Dear colleague,

The coordinates of Pryce's two centres fail to commute by an area, which scales as follows.

**The centres.** Take a free Dirac particle, $H=\boldsymbol\alpha\cdot\mathbf p+\beta m$, with $m>0$, $\hbar=c=1$, $E=\sqrt{p^2+m^2}$ and $\gamma=E/m$. The Foldy–Wouthuysen transformation

$$U=\frac{E+m+\beta\boldsymbol\alpha\cdot\mathbf p}{\sqrt{2E(E+m)}}$$

turns $H$ into $\beta E$. In this representation the mean position is $\mathbf X=i\nabla_{\mathbf p}$, and Dirac's position becomes $\mathbf X+iU\nabla_{\mathbf p}U^\dagger$. Its even part, which commutes with $\beta$, is the centre of energy (label c). On positive energies, with mean spin $\mathbf S=\boldsymbol\sigma/2$,

$$\mathbf q=\mathbf X+f\,\mathbf p\times\mathbf S,\qquad f_{\rm c}=\frac1{E(E+m)},\qquad f_{\rm d}=-\frac1{m(E+m)},$$

where $f_{\rm d}$ defines the covariant centre (label d). Keeping the total angular momentum fixed assigns each centre the spin $\mathbf S-fp^2\mathbf S_\perp$:

$$\mathbf S^{\rm c}=\mathbf S_\parallel+\mathbf S_\perp/\gamma,\qquad \mathbf S^{\rm d}=\mathbf S_\parallel+\gamma\mathbf S_\perp,$$

with parallel and transverse parts referred to $\mathbf p$.

Define the curvature by $[q_i,q_j]=i\epsilon_{ijk}\Omega_k$. The momentum-space curl of $f\,\mathbf p\times\mathbf S$ and the spin commutators give

$$\boldsymbol\Omega=-2f\mathbf S-p\frac{df}{dp}\mathbf S_\perp+f^2p^2\mathbf S_\parallel,$$

hence

$$\boldsymbol\Omega^{\rm c}=-\frac{\mathbf S^{\rm c}}{E^2},\qquad \boldsymbol\Omega^{\rm d}=+\frac{\mathbf S^{\rm c}}{m^2}=-\gamma^2\boldsymbol\Omega^{\rm c}.$$

**Dimensions.** Restore $\hbar$ and $c$, keeping $\mathbf S$ dimensionless. There is one independent dimensionless ratio, $u=p/mc$. With $\lambda=\hbar/mc$, offsets are therefore $\lambda$, and curvatures $\lambda^2$, times functions of $u$.

Let $a$ be the positive eigenvalue of a transverse component of $\mathbf q-\mathbf X$, and $K_\parallel$, $K_\perp$ those of components of $\boldsymbol\Omega$. Expanding $\gamma=\sqrt{1+u^2}$ gives the leading corrections:

| Quantity | Closed form | $u\ll1$ | $u\gg1$ |
|---|---|---|---|
| $a_{\rm c}/(\lambda/2)$ | $u/[\gamma(\gamma+1)]$ | $(u/2)(1-3u^2/4)$ | $u^{-1}(1-u^{-1})$ |
| $a_{\rm d}/(\lambda/2)$ | $u/(\gamma+1)$ | $(u/2)(1-u^2/4)$ | $1-u^{-1}$ |
| $K^{\rm c}_\parallel/(\lambda^2/2)$ | $\gamma^{-2}$ | $1-u^2$ | $u^{-2}(1-u^{-2})$ |
| $K^{\rm c}_\perp/(\lambda^2/2)$ | $\gamma^{-3}$ | $1-3u^2/2$ | $u^{-3}(1-3u^{-2}/2)$ |
| $K^{\rm d}_\parallel/(\lambda^2/2)$ | $1$ | $1$ | $1$ |
| $K^{\rm d}_\perp/(\lambda^2/2)$ | $\gamma^{-1}$ | $1-u^2/2$ | $u^{-1}(1-u^{-2}/2)$ |

**Mass.** At fixed momentum, large $m$ or $c$ means small $u$: both offsets approach $\hbar p/(4m^2c^2)$, and $\boldsymbol\Omega^{\rm c,d}\simeq\mp\lambda^2\mathbf S$. As $m\to0$, $a_{\rm c}\to\hbar/2p$ and $\boldsymbol\Omega^{\rm c}\to-\hbar^2\mathbf S_\parallel/p^2$, while $a_{\rm d}$ and $K^{\rm d}_\parallel$ diverge as $m^{-1}$ and $m^{-2}$.

**Spin direction.** If you polarise at an angle $0\le\theta\le\pi/2$ to $\mathbf p$, either centre has

$$|\langle\boldsymbol\Omega\rangle|=K_\parallel\sqrt{\cos^2\theta+\gamma^{-2}\sin^2\theta}.$$

The root is approximately $1-u^2\theta^2/(2\gamma^2)$ for small $\theta$, and $(1+u^2\delta^2/2)/\gamma$ when $\delta=\pi/2-\theta$ and $u\delta$ are small. Its two terms cross at $\tan\theta=\gamma$.

**Crossovers for an electron.** A factor $\gamma^{-n}$ halves at kinetic energy $(2^{1/n}-1)mc^2$: 133 keV for $K^{\rm c}_\perp$, 212 keV for $K^{\rm c}_\parallel$ and 511 keV for $K^{\rm d}_\perp$. The offset $a_{\rm d}$ reaches half its limit $\lambda/2$ at $\gamma=5/3$, or 341 keV. Setting $da_{\rm c}/du=0$ gives $\gamma^2=\gamma+1$, so $a_{\rm c}$ peaks at 316 keV, where it equals $\lambda\gamma^{-5/2}/2$, or 58.0 fm.

The curvature eigenvalues $K_\parallel$ and $K_\perp$ of both centres, in units of $\lambda^2/2$, are plotted against the electron's kinetic energy. All four share one value at rest, but only $K^{\rm d}_\parallel$ keeps it. The others fall as $\gamma^{-n}$ and cross half that value in turn: first $K^{\rm c}_\perp$, then $K^{\rm c}_\parallel$, and last $K^{\rm d}_\perp$, at $mc^2$ = 511 keV.

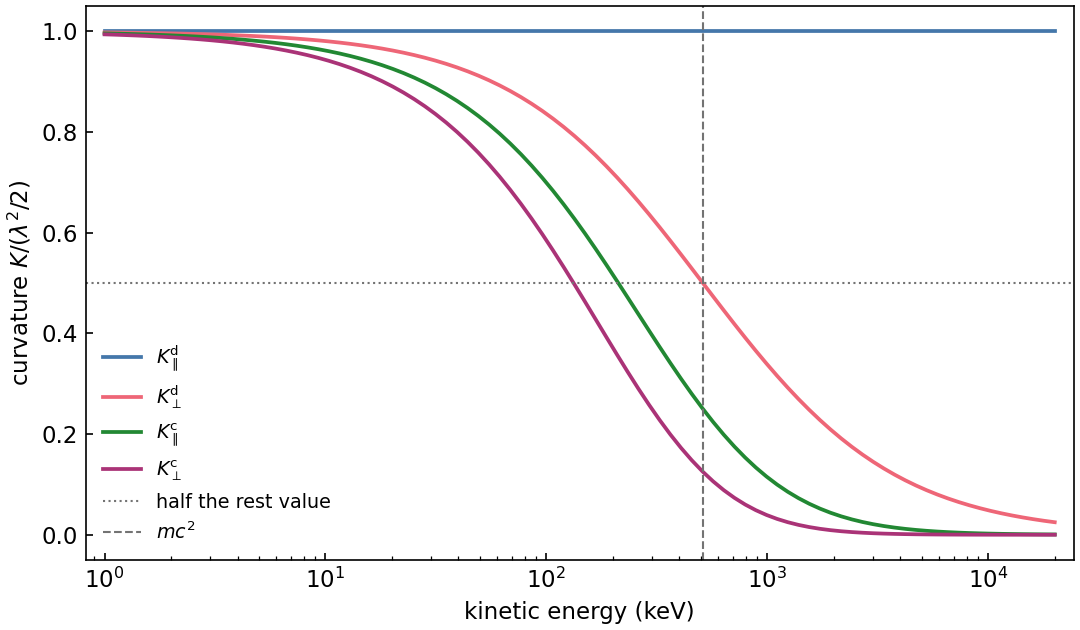

**Near rest.** Your electron has $\lambda$ = 386 fm, and both curvatures approach the magnitude $\hbar^2/(2m^2c^2)$ = 7.46 × 10⁴ fm². At a kinetic energy of 1 keV, $u$ = 0.0626, $a_{\rm c}$ = 6.02 fm and $a_{\rm d}$ = 6.04 fm. There $K^{\rm c}_\parallel$ lies 0.390% below its rest value; the leading correction $u^2$ gives 0.392%.

For a slow packet polarised along axis 3, Robertson's inequality gives

$$\Delta q_1\,\Delta q_2\ge\tfrac12|\langle\Omega_3\rangle|\simeq\lambda^2/4,$$

or 3.73 × 10⁴ fm². Since $[q_i,p_j]=i\hbar\delta_{ij}$, you also have $\Delta q_1\Delta q_2\ge\hbar^2/(4\Delta p_1\Delta p_2)$. This is the stronger bound when $\Delta p_1\Delta p_2<m^2c^2$, and hence for your electron near rest.